\section*{Generalised Fano factor of the anyon collider}

\subsection*{Statement}

An anyon collider consists of two chiral edges, labelled $u$ and $d$, that meet at a weakly tunnelling point contact. Upstream of the contact each edge is fed with a dilute beam of quasiparticles of charge $e^*$, counted as positive. The mean beam currents are $I_u\ge0$ and $I_d\ge0$, and we write
\begin{equation}
I_\pm=I_u\pm I_d,\qquad x=\frac{I_-}{I_+},\qquad I_+>0 .
\end{equation}
The tunnelling current $\hat I_T$ is counted from $u$ to $d$, and its mean is $I_T$. The zero-frequency correlation of two currents is
\begin{equation}\label{eq:S}
S(X,Y)=\int_{-\infty}^{\infty}dt\;\tfrac12\bigl\langle\{\Delta X(t),\Delta Y(0)\}\bigr\rangle ,
\qquad \Delta X=X-\langle X\rangle ,
\end{equation}
so that a Poisson beam of mean current $I$ has the noise $e^*I$. With $S_{ud}$ the correlation of the two outgoing currents, the generalised Fano factor is defined by
\begin{equation}\label{eq:Pdef}
P(x)=\frac{S_{ud}}{S_0},\qquad
S_0=e^*I_+\left.\frac{\partial I_T}{\partial I_-}\right|_{I_-=0},
\end{equation}
where the derivative is taken at fixed $I_+$.

Two numbers characterise an edge: the exponent $\delta$ with which the quasiparticle correlator decays in the ground state, and the phase $2\pi\lambda$ that a passing beam particle imprints on the quasiparticle operator. Under premises (i) to (v) below, a beam of current $I$ multiplies the correlator at time difference $t>0$ by
\begin{equation}\label{eq:factor}
\exp\Bigl[-\frac{It}{e^*}\bigl(1-e^{-2\pi i\lambda}\bigr)\Bigr],
\end{equation}
and the generalised Fano factor is
\begin{equation}\label{eq:Px}
P(x)=\mathrm{Re}\,w^{2\delta-2}-x\tan(\pi\lambda)\,\mathrm{Im}\,w^{2\delta-2}
-\frac{\tan\pi\lambda}{(1-2\delta)\tan\pi\delta}\,\mathrm{Re}\,w^{2\delta-1},
\end{equation}
with $w=1-ix\cot\pi\lambda$. All complex powers are taken on the principal branch. For balanced sources this becomes
\begin{equation}\label{eq:P0}
P(0)=1-\frac{\tan\pi\lambda}{(1-2\delta)\tan\pi\delta},
\end{equation}
which equals $-2$ for $\lambda=\delta=1/3$. Free electrons, treated below from premises of their own, give $P(0)=0$.

\subsection*{Premises}

\paragraph{(i) Edges.} Each edge $j=u,d$ carries a free chiral boson field at zero temperature, whose value at the contact is $\phi_j(t)$. The field is Gaussian, and its commutator with itself is a number. The unitary operator $\psi_j^0=e^{i\phi_j}$ removes a quasiparticle. With $\langle\cdots\rangle_0$ the ground-state average and $\tau_c$ a short-time cutoff,
\begin{equation}\label{eq:G}
\langle\psi_j^0(t)\psi_j^{0\dagger}(0)\rangle_0
=\langle\psi_j^{0\dagger}(t)\psi_j^0(0)\rangle_0
=G(t)=\Bigl(\frac{\tau_c}{\tau_c+it}\Bigr)^{\delta}.
\end{equation}
Averages factorise between the edges, and they vanish unless each $\psi_j^0$ is matched by a $\psi_j^{0\dagger}$. The ground-state fluctuation $\hat J_j$ of the edge current is proportional to $\dot\phi_j$.

\paragraph{(ii) Beams.} The beam particles are pointlike and arrive independently. The numbers $N_u(t)$ and $N_d(t)$ that have passed the contact by time $t$ are classical Poisson processes of rates $I_u/e^*$ and $I_d/e^*$, independent of each other and of the fields $\phi_j$. The quasiparticle operator and the incoming current are
\begin{equation}\label{eq:beam}
\psi_j(t)=\psi_j^0(t)\,e^{-2\pi i\lambda N_j(t)},\qquad
\hat I_j^{\rm in}=e^*\dot N_j+\hat J_j .
\end{equation}
An overbar denotes the average over the beams, and $\langle\cdots\rangle$ denotes both averages together.

\paragraph{(iii) Contact.} The edges are coupled by
\begin{equation}
H_T=\hbar\,(A+A^\dagger),\qquad A=\zeta\,\psi_d^\dagger\psi_u ,
\end{equation}
where the amplitude $\zeta$ has the dimension of a frequency. The coupling is switched on adiabatically in the distant past. The mean tunnelling current and the correlations are calculated to order $|\zeta|^2$.

\paragraph{(iv) Chirality and charge conservation.} The contact does not act back on the incoming currents, and at zero frequency the outgoing currents are
\begin{equation}\label{eq:out}
\hat I_u^{\rm out}=\hat I_u^{\rm in}-\hat I_T,\qquad
\hat I_d^{\rm out}=\hat I_d^{\rm in}+\hat I_T .
\end{equation}

\paragraph{(v) Range.} The parameters satisfy $0<\delta<1/2$ and $0<\lambda<1/2$, and the leading order in $\tau_cI_+/e^*$ is kept.

\subsection*{Proof}

\paragraph{Step 1. The phase left by one quasiparticle.}
For a beam made of the quasiparticles of Eq.~\eqref{eq:G}, the sign and size of the phase in Eq.~\eqref{eq:beam} follow from premise (i). Because the commutator of the field is a number, the products $\psi^0(t)\psi^{0\dagger}(t')$ and $\psi^{0\dagger}(t')\psi^0(t)$ on one edge differ by a numerical factor. That factor equals the ratio of their averages. Unitarity then gives, for $|t-t'|\gg\tau_c$ in the last member,
\begin{equation}
\psi^0(t')\,\psi^0(t)\,\psi^{0\dagger}(t')
=\frac{G(t-t')}{G(t'-t)}\,\psi^0(t)
\to e^{-i\pi\delta\,\mathrm{sgn}(t-t')}\,\psi^0(t).
\end{equation}
The left side is the operator $\psi^0(t)$ in the presence of one added quasiparticle that passes the contact at time $t'$. Its phase drops by $2\pi\delta$ as $t$ goes through $t'$. Up to a constant phase this is Eq.~\eqref{eq:beam} with $\lambda=\delta$. The Laughlin edge at filling factor $\nu$, with $1/\nu$ an odd integer, is the model with $e^*=\nu e$ and $\delta=\nu$, where $e$ is the elementary charge; it therefore has $\lambda=\delta=\nu$. The remaining steps keep $\lambda$ and $\delta$ independent.

\paragraph{Step 2. The correlator of an edge with a beam.}
For $t>0$ the number $n=N_j(t)-N_j(0)$ has the Poisson distribution
\begin{equation}\label{eq:poisson}
q_n=e^{-\bar n}\,\frac{\bar n^{\,n}}{n!},\qquad \bar n=\frac{I_jt}{e^*}.
\end{equation}
By Eq.~\eqref{eq:beam}, $\langle\psi_j(t)\psi_j^\dagger(0)\rangle_0=G(t)\,e^{-2\pi i\lambda n}$. The average over $n$ is an exponential series,
\begin{equation}\label{eq:char}
\overline{e^{-2\pi i\lambda n}}
=e^{-\bar n}\sum_{n=0}^{\infty}\frac{\bigl(\bar n\,e^{-2\pi i\lambda}\bigr)^n}{n!}
=\exp\bigl[-\bar n\bigl(1-e^{-2\pi i\lambda}\bigr)\bigr],
\end{equation}
which proves Eq.~\eqref{eq:factor}. For $t<0$ the difference $N_j(t)-N_j(0)$ is minus a Poisson number, so the factor is the complex conjugate of its value at $|t|$.

\paragraph{Step 3. Correlators of the tunnelling operator.}
Take two times $t$ and $t'=t-s$ with $s>0$, and let $n_j=N_j(t)-N_j(t')$ be the number of arrivals between them. Define
\begin{equation}
\Theta=2\pi\lambda\,(n_u-n_d),\qquad
g(s)=G(s)^2=\Bigl(\frac{\tau_c}{\tau_c+is}\Bigr)^{2\delta}.
\end{equation}
Each edge contributes one factor $G$, so for a fixed history of arrivals
\begin{equation}\label{eq:AA}
\langle A^\dagger(t)A(t')\rangle_0=|\zeta|^2g(s)\,e^{i\Theta},\qquad
\langle A(t)A^\dagger(t')\rangle_0=|\zeta|^2g(s)\,e^{-i\Theta}.
\end{equation}
Reversing the order of the two operators replaces $g(s)$ by $g(-s)=g(s)^*$ and leaves the classical phase factor unchanged.

The beams are independent, so the average of $e^{i\Theta}$ is the product of Eq.~\eqref{eq:char} for edge $d$ and its complex conjugate for edge $u$:
\begin{equation}\label{eq:zdef}
\overline{e^{i\Theta}}=e^{-zs},\qquad
z=\frac{I_u}{e^*}\bigl(1-e^{2\pi i\lambda}\bigr)+\frac{I_d}{e^*}\bigl(1-e^{-2\pi i\lambda}\bigr).
\end{equation}
With $1-\cos2\pi\lambda=2\sin^2\pi\lambda$ and $\sin2\pi\lambda=2\sin\pi\lambda\cos\pi\lambda$, this becomes
\begin{equation}\label{eq:z}
z=\frac{2\sin^2\pi\lambda}{e^*}\bigl(I_+-iI_-\cot\pi\lambda\bigr)=z_0w,\qquad
z_0=\frac{2I_+\sin^2\pi\lambda}{e^*}.
\end{equation}
The sum of the currents thus sets the decay rate $z_0>0$ of the averaged phase factor, and their difference sets its oscillation frequency.

\paragraph{Step 4. The mean tunnelling current.}
The operator $A$ raises the quasiparticle number $\hat n_d$ of edge $d$ by one, so $[\hat n_d,A]=A$. The Heisenberg equation gives
\begin{equation}
\hat I_T=\frac{ie^*}{\hbar}\,[H_T,\hat n_d]=ie^*\,(A^\dagger-A).
\end{equation}
Its unperturbed average vanishes by premise (i). First-order perturbation theory in $H_T$ adds to it the operator
\begin{equation}\label{eq:kubo}
-i\int_{-\infty}^{t}dt'\,\bigl[\hat I_T(t),\,A(t')+A^\dagger(t')\bigr].
\end{equation}
For a fixed history of arrivals, the ground-state average of the current is therefore
\begin{equation}
\mathcal I(t)=e^*\int_{-\infty}^{t}dt'\,
\bigl\langle[A^\dagger(t),A(t')]-[A(t),A^\dagger(t')]\bigr\rangle_0 .
\end{equation}
By Eq.~\eqref{eq:AA}, the two commutators have the averages $2i|\zeta|^2e^{\pm i\Theta}\,\mathrm{Im}\,g(s)$, with the upper sign for the first. Their difference is $-4|\zeta|^2\sin\Theta\;\mathrm{Im}\,g(s)$, and so
\begin{equation}\label{eq:Icond}
\mathcal I(t)=-4e^*|\zeta|^2\int_0^\infty ds\;\mathrm{Im}\,g(s)\,\sin\Theta .
\end{equation}
Averaging over the beams under the integral, with Eq.~\eqref{eq:zdef}, yields
\begin{equation}\label{eq:Iint}
I_T=-4e^*|\zeta|^2\int_0^\infty ds\;\mathrm{Im}\,g(s)\;\mathrm{Im}\,e^{-zs}.
\end{equation}

For $s>0$ and $\tau_c\to0$, the ratio $g(s)/\tau_c^{2\delta}$ tends to $e^{-i\pi\delta}s^{-2\delta}$, and its modulus is bounded by $s^{-2\delta}$. The function $s^{-2\delta}e^{-z_0s}$ is integrable because $\delta<1/2$ and $z_0>0$. By dominated convergence the limit may be taken inside the integral. What remains is Euler's integral, valid for $\mathrm{Re}\,z>0$:
\begin{equation}\label{eq:euler}
\int_0^\infty ds\;s^{-2\delta}e^{-zs}=\Gamma(p)\,z^{-p},\qquad p=1-2\delta .
\end{equation}
Since $\mathrm{Im}\,e^{-i\pi\delta}=-\sin\pi\delta$, the mean current is
\begin{equation}\label{eq:IT}
I_T=e^*K\sin(\pi\delta)\,\mathrm{Im}\,z^{-p}=e^*W\sin(\pi\delta)\,\mathrm{Im}\,w^{-p}.
\end{equation}
Here the constant $K$, which is independent of the currents, and the rate $W$ are
\begin{equation}\label{eq:W}
K=4|\zeta|^2\tau_c^{2\delta}\,\Gamma(p),\qquad
W=Kz_0^{-p}=4|\zeta|^2\tau_c\,\Gamma(p)\,(z_0\tau_c)^{-p}.
\end{equation}

\paragraph{Step 5. The noise of the tunnelling current.}
The product of two tunnelling currents is already of order $|\zeta|^2$, so it is evaluated without the correction \eqref{eq:kubo}. The subtracted term $I_T^2$ is of order $|\zeta|^4$ and drops out under premise (iii). From Eq.~\eqref{eq:AA},
\begin{equation}
\langle\hat I_T(t)\hat I_T(t')\rangle_0
=e^{*2}\bigl\langle A^\dagger(t)A(t')+A(t)A^\dagger(t')\bigr\rangle_0
=2e^{*2}|\zeta|^2g(s)\cos\Theta .
\end{equation}
Symmetrisation replaces $g$ by its real part. After the beam average the result is even in the time difference, so the integral in Eq.~\eqref{eq:S} is twice that over $s>0$. The limit $\tau_c\to0$ and Eq.~\eqref{eq:euler} apply as before, and $S_T=S(\hat I_T,\hat I_T)$ is
\begin{equation}\label{eq:ST}
S_T=4e^{*2}|\zeta|^2\int_0^\infty ds\;\mathrm{Re}\,g(s)\;\mathrm{Re}\,e^{-zs}
=e^{*2}W\cos(\pi\delta)\,\mathrm{Re}\,w^{-p}.
\end{equation}

\paragraph{Step 6. Correlation of the incoming and tunnelling currents.}
Insert Eq.~\eqref{eq:out} into Eq.~\eqref{eq:S}. The two incoming currents are independent, and $S$ is symmetric in its arguments, so
\begin{equation}\label{eq:split}
S_{ud}=S(\hat I_u^{\rm in},\hat I_T)-S(\hat I_d^{\rm in},\hat I_T)-S_T .
\end{equation}
By Eq.~\eqref{eq:beam}, each of the first two terms has a ground-state part and a beam part.

The ground-state part vanishes, as follows. The term of first order in $\zeta$ contains an unmatched $\psi_j^0$ and is zero. At second order, Eq.~\eqref{eq:kubo} leads to products of $e^{\pm i\phi_j(t)}$ and $e^{\mp i\phi_j(t')}$. By Wick's theorem, the symmetrised correlation of $\dot\phi_j(t_1)$ with such a product is the average of the product, multiplied by $\pm i$ times the symmetrised correlation of $\dot\phi_j(t_1)$ with $\phi_j(t)-\phi_j(t')$. For a Gaussian field, Eq.~\eqref{eq:G} means that $\langle\phi_j(t)\phi_j(0)\rangle_0=\ln G(t)$ plus a constant. Taking the real part and differentiating gives
\begin{equation}
\tfrac12\bigl\langle\{\dot\phi_j(t),\phi_j(0)\}\bigr\rangle_0=-\delta\,b(t),\qquad
b(t)=\frac{t}{t^2+\tau_c^2}.
\end{equation}
The zero-frequency correlation therefore contains the factor
\begin{equation}
\int_{-\infty}^{\infty}dt_1\,\bigl[b(t_1-t)-b(t_1-t')\bigr]
=\frac12\left[\ln\frac{(t_1-t)^2+\tau_c^2}{(t_1-t')^2+\tau_c^2}\right]_{t_1=-\infty}^{t_1=\infty}=0 ,
\end{equation}
and $S(\hat J_j,\hat I_T)=0$.

The beam current $e^*\dot N_j$ is classical, so its correlation with $\hat I_T$ is its covariance with $\mathcal I(t)$ of Eq.~\eqref{eq:Icond}. At fixed $s$, arrivals outside the interval from $t-s$ to $t$ are independent of $\Theta$. The integral of $\dot N_j$ over that interval is $n_j$. Hence
\begin{equation}
\int_{-\infty}^{\infty}dt_1\;\overline{\bigl(\dot N_j(t_1)-I_j/e^*\bigr)\sin\Theta}
=\overline{(n_j-\bar n_j)\sin\Theta}.
\end{equation}
Differentiating Eq.~\eqref{eq:poisson} gives $\bar n\,\partial q_n/\partial\bar n=(n-\bar n)\,q_n$. Since $\bar n_j=I_js/e^*$ is proportional to $I_j$, it follows that
\begin{equation}
\overline{(n_j-\bar n_j)\sin\Theta}=I_j\,\frac{\partial}{\partial I_j}\,\overline{\sin\Theta}.
\end{equation}
The kernel $\mathrm{Im}\,g(s)$ in Eq.~\eqref{eq:Icond} does not depend on the currents, so the derivative can be moved outside the integral over $s$:
\begin{equation}
S(\hat I_j^{\rm in},\hat I_T)=e^*I_j\,\frac{\partial I_T}{\partial I_j}.
\end{equation}
Equation~\eqref{eq:split} now reads
\begin{equation}\label{eq:Sud}
S_{ud}=e^*DI_T-S_T,\qquad
D=I_u\frac{\partial}{\partial I_u}-I_d\frac{\partial}{\partial I_d}
=I_+\frac{\partial}{\partial I_-}+I_-\frac{\partial}{\partial I_+}.
\end{equation}
The second form of $D$ follows from the chain rule, $\partial/\partial I_{u,d}=\partial/\partial I_+\pm\partial/\partial I_-$.

\paragraph{Step 7. The Fano factor.}
The operator $D$ interchanges $I_+$ and $I_-$ in the linear expression \eqref{eq:z}, so $Dz=z_0(x-i\cot\pi\lambda)$. Then $Dz^{-p}=p\,z_0^{-p}(i\cot\pi\lambda-x)\,w^{-p-1}$. Because $D$ is real it commutes with taking the imaginary part, and Eq.~\eqref{eq:IT} gives
\begin{equation}\label{eq:DI}
e^*DI_T=e^{*2}W\,p\sin(\pi\delta)\;\mathrm{Im}\bigl[(i\cot\pi\lambda-x)\,w^{-p-1}\bigr].
\end{equation}
At $I_-=0$ we have $w=1$ and $D=I_+\,\partial/\partial I_-$. The value of Eq.~\eqref{eq:DI} at that point is therefore the normalisation of Eq.~\eqref{eq:Pdef},
\begin{equation}\label{eq:S0}
S_0=e^{*2}W\,p\sin(\pi\delta)\cot(\pi\lambda),
\end{equation}
which is positive in the range (v). Dividing Eq.~\eqref{eq:Sud} by $S_0$, with Eqs.~\eqref{eq:ST} and \eqref{eq:DI}, gives
\begin{equation}\label{eq:Pcomplex}
P(x)=\tan(\pi\lambda)\,\mathrm{Im}\bigl[(i\cot\pi\lambda-x)\,w^{-p-1}\bigr]
-\frac{\tan\pi\lambda}{p\tan\pi\delta}\,\mathrm{Re}\,w^{-p}.
\end{equation}
Expanding the first term and inserting $p=1-2\delta$ proves Eq.~\eqref{eq:Px}. The rate $W$ has cancelled, so $P$ does not depend on $\zeta$, on $\tau_c$ or, at fixed $x$, on $I_+$. Reversing the sign of $x$ conjugates $w$, so $P$ is even in $x$. The real and imaginary parts follow, for any real exponent $a$, from
\begin{equation}\label{eq:polar}
w^{-a}=(\cos\chi)^{a}\,e^{ia\chi},\qquad \chi=\arctan(x\cot\pi\lambda).
\end{equation}

At $x=0$ we have $w=1$, and Eq.~\eqref{eq:P0} results. Its first term comes from the correlation of the beams with the tunnelling current, and its second from the tunnelling noise. For $\lambda=\delta=\nu$ the tangents cancel:
\begin{equation}
P(0)=1-\frac{1}{1-2\nu}=-\frac{2\nu}{1-2\nu}.
\end{equation}
This is negative throughout $0<\nu<1/2$ and equals $-2$ at $\nu=1/3$.

\subsection*{Free electrons}

Free electrons have $e^*=e$ and $\lambda=\delta=1$. These values lie outside premise (v): the rate $z$ vanishes and the integral \eqref{eq:euler} diverges. Equation~\eqref{eq:P0}, whose formal limit along $\lambda=\delta\to1$ is $2$, therefore does not apply, and a separate calculation is needed.

Let each incoming edge be a single channel of noninteracting electrons, described as a train of wave-packet modes that reach the contact at a rate $r$. Each mode of edge $j$ is occupied independently with probability $f_j$, so that $I_j=erf_j$. The contact mixes each pair of simultaneous modes through an energy-independent unitary $2\times2$ matrix, with probability $\mathcal T>0$ for changing edge. The outgoing occupations $m_u$ and $m_d$ then have the means
\begin{equation}
\langle m_u\rangle=(1-\mathcal T)f_u+\mathcal Tf_d,\qquad
\langle m_d\rangle=\mathcal Tf_u+(1-\mathcal T)f_d .
\end{equation}
If both incoming modes are occupied, the antisymmetric two-electron state is multiplied by the determinant of the matrix. The determinant has modulus one, so one electron leaves on each edge. With fewer than two electrons the product $m_um_d$ is zero. Hence $\langle m_um_d\rangle=f_uf_d$, and
\begin{equation}
\langle m_um_d\rangle-\langle m_u\rangle\langle m_d\rangle=-\mathcal T(1-\mathcal T)(f_u-f_d)^2 .
\end{equation}
Successive pairs of modes are independent, so $S_{ud}$ is $e^2r$ times this covariance. The mean transferred current is $I_T=\mathcal TI_-$, which gives $S_0=e^2r\,\mathcal T(f_u+f_d)$. With $x=(f_u-f_d)/(f_u+f_d)$, the ratio is
\begin{equation}\label{eq:Pfree}
P_{\rm free}(x)=-(1-\mathcal T)(f_u+f_d)\,x^2 .
\end{equation}
It vanishes for balanced sources at any occupation, and it tends to zero for every $x$ in the dilute limit $f_u+f_d\to0$.

\subsection*{Illustration: current difference equal to the sum}

The condition $I_-=I_+$ means $I_d=0$ and $x=1$. Then $\chi=\pi/2-\pi\lambda$ and $\cos\chi=\sin\pi\lambda$, and Eqs.~\eqref{eq:IT}, \eqref{eq:ST} and \eqref{eq:polar} give
\begin{equation}\label{eq:one}
\begin{aligned}
I_T&=e^*W\sin(\pi\delta)\,(\sin\pi\lambda)^p\sin p\chi ,\\
S_T&=e^{*2}W\cos(\pi\delta)\,(\sin\pi\lambda)^p\cos p\chi .
\end{aligned}
\end{equation}
Since $i\cot\pi\lambda-1=-w$, Eq.~\eqref{eq:DI} reduces to $DI_T=-pI_T$, and
\begin{equation}\label{eq:Sone}
S_{ud}=-p\,e^*I_T-S_T .
\end{equation}
Both terms are negative, because $0<p\chi<\pi/2$. The beam term $e^*DI_T$, which is positive for balanced sources, has thus changed sign. Division by Eq.~\eqref{eq:S0} yields
\begin{equation}\label{eq:P1}
P(1)=-\tan(\pi\lambda)\,(\sin\pi\lambda)^p
\Bigl[\sin p\chi+\frac{\cos p\chi}{p\tan\pi\delta}\Bigr].
\end{equation}

Take the Laughlin edge with $\nu=1/3$, so that $e^*=e/3$, $\lambda=\delta=p=1/3$ and $\chi=\pi/6$, and a beam current $I_u=200$~pA. For the model contact assume $|\zeta|=2\ \mathrm{ns}^{-1}$ and $\tau_c=1$~ps. Quasiparticles arrive at the rate $I_+/e^*=3.74\ \mathrm{ns}^{-1}$, so the parameter of premise (v) is $\tau_cI_+/e^*=0.0037$. Equations~\eqref{eq:z} and \eqref{eq:W} give $z_0=5.62\ \mathrm{ns}^{-1}$ and $W=0.241\ \mathrm{ns}^{-1}$. From Eqs.~\eqref{eq:one}, \eqref{eq:Sone} and \eqref{eq:S0}, the model has
\begin{equation}
\begin{aligned}
I_T&=1.85\ \mathrm{pA},\\
S_T&=323\ \mathrm{pA^2\,ns},\\
e^*DI_T&=-32.9\ \mathrm{pA^2\,ns},\\
S_{ud}&=-356\ \mathrm{pA^2\,ns},\\
S_0&=115\ \mathrm{pA^2\,ns}.
\end{aligned}
\end{equation}
The slope $\partial I_T/\partial I_-$ at balance is $S_0/(e^*I_+)=0.0107$. Free electrons with this value of $\mathcal T$, an assumed occupation $f_u=0.05$ and $f_d=0$ have $P_{\rm free}(1)=-0.0495$ by Eq.~\eqref{eq:Pfree}.

For the anyons the assumed $\zeta$ and $\tau_c$ cancel in the ratio $S_{ud}/S_0$. The bracket in Eq.~\eqref{eq:P1} is $\sin(\pi/18)+\sqrt3\cos(\pi/18)=2\cos(\pi/9)$, and the prefactor is $-\sqrt3\,(\sqrt3/2)^{1/3}=-2\,(3/4)^{2/3}$. The generalised Fano factor with a single active source is therefore
\begin{equation}
P(1)=-4\Bigl(\frac34\Bigr)^{2/3}\cos\frac{\pi}{9}=-3.10,
\end{equation}
which is 1.55 times the balanced value $P(0)=-2$.

Which term makes $P$ more negative on the way from balanced sources to a single source? The figure shows Eq.~\eqref{eq:Px} for $\lambda=\delta=1/3$ with its two parts: the noise term $-S_T/S_0$ only rises from $-3$ to $-2.82$, so the drop comes from the beam term $e^*DI_T/S_0$, which falls from $1$ through zero to $-0.287$. Free electrons with $\mathcal T=0.0107$ and $f_u+f_d=0.05$ stay close to zero at every $x$.

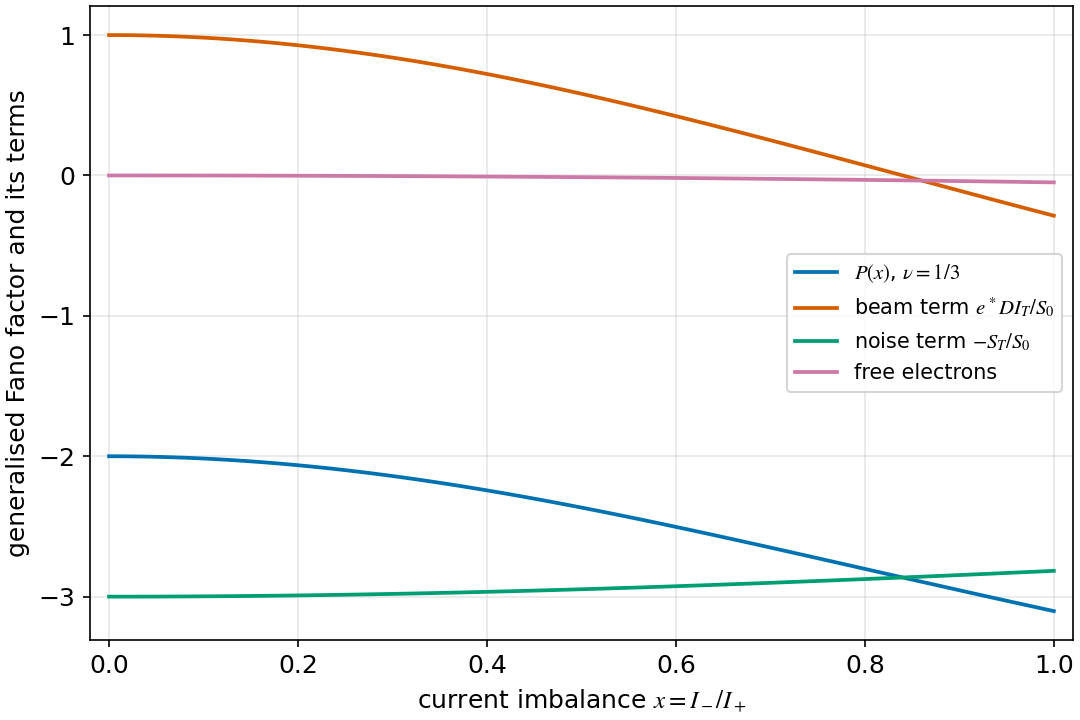

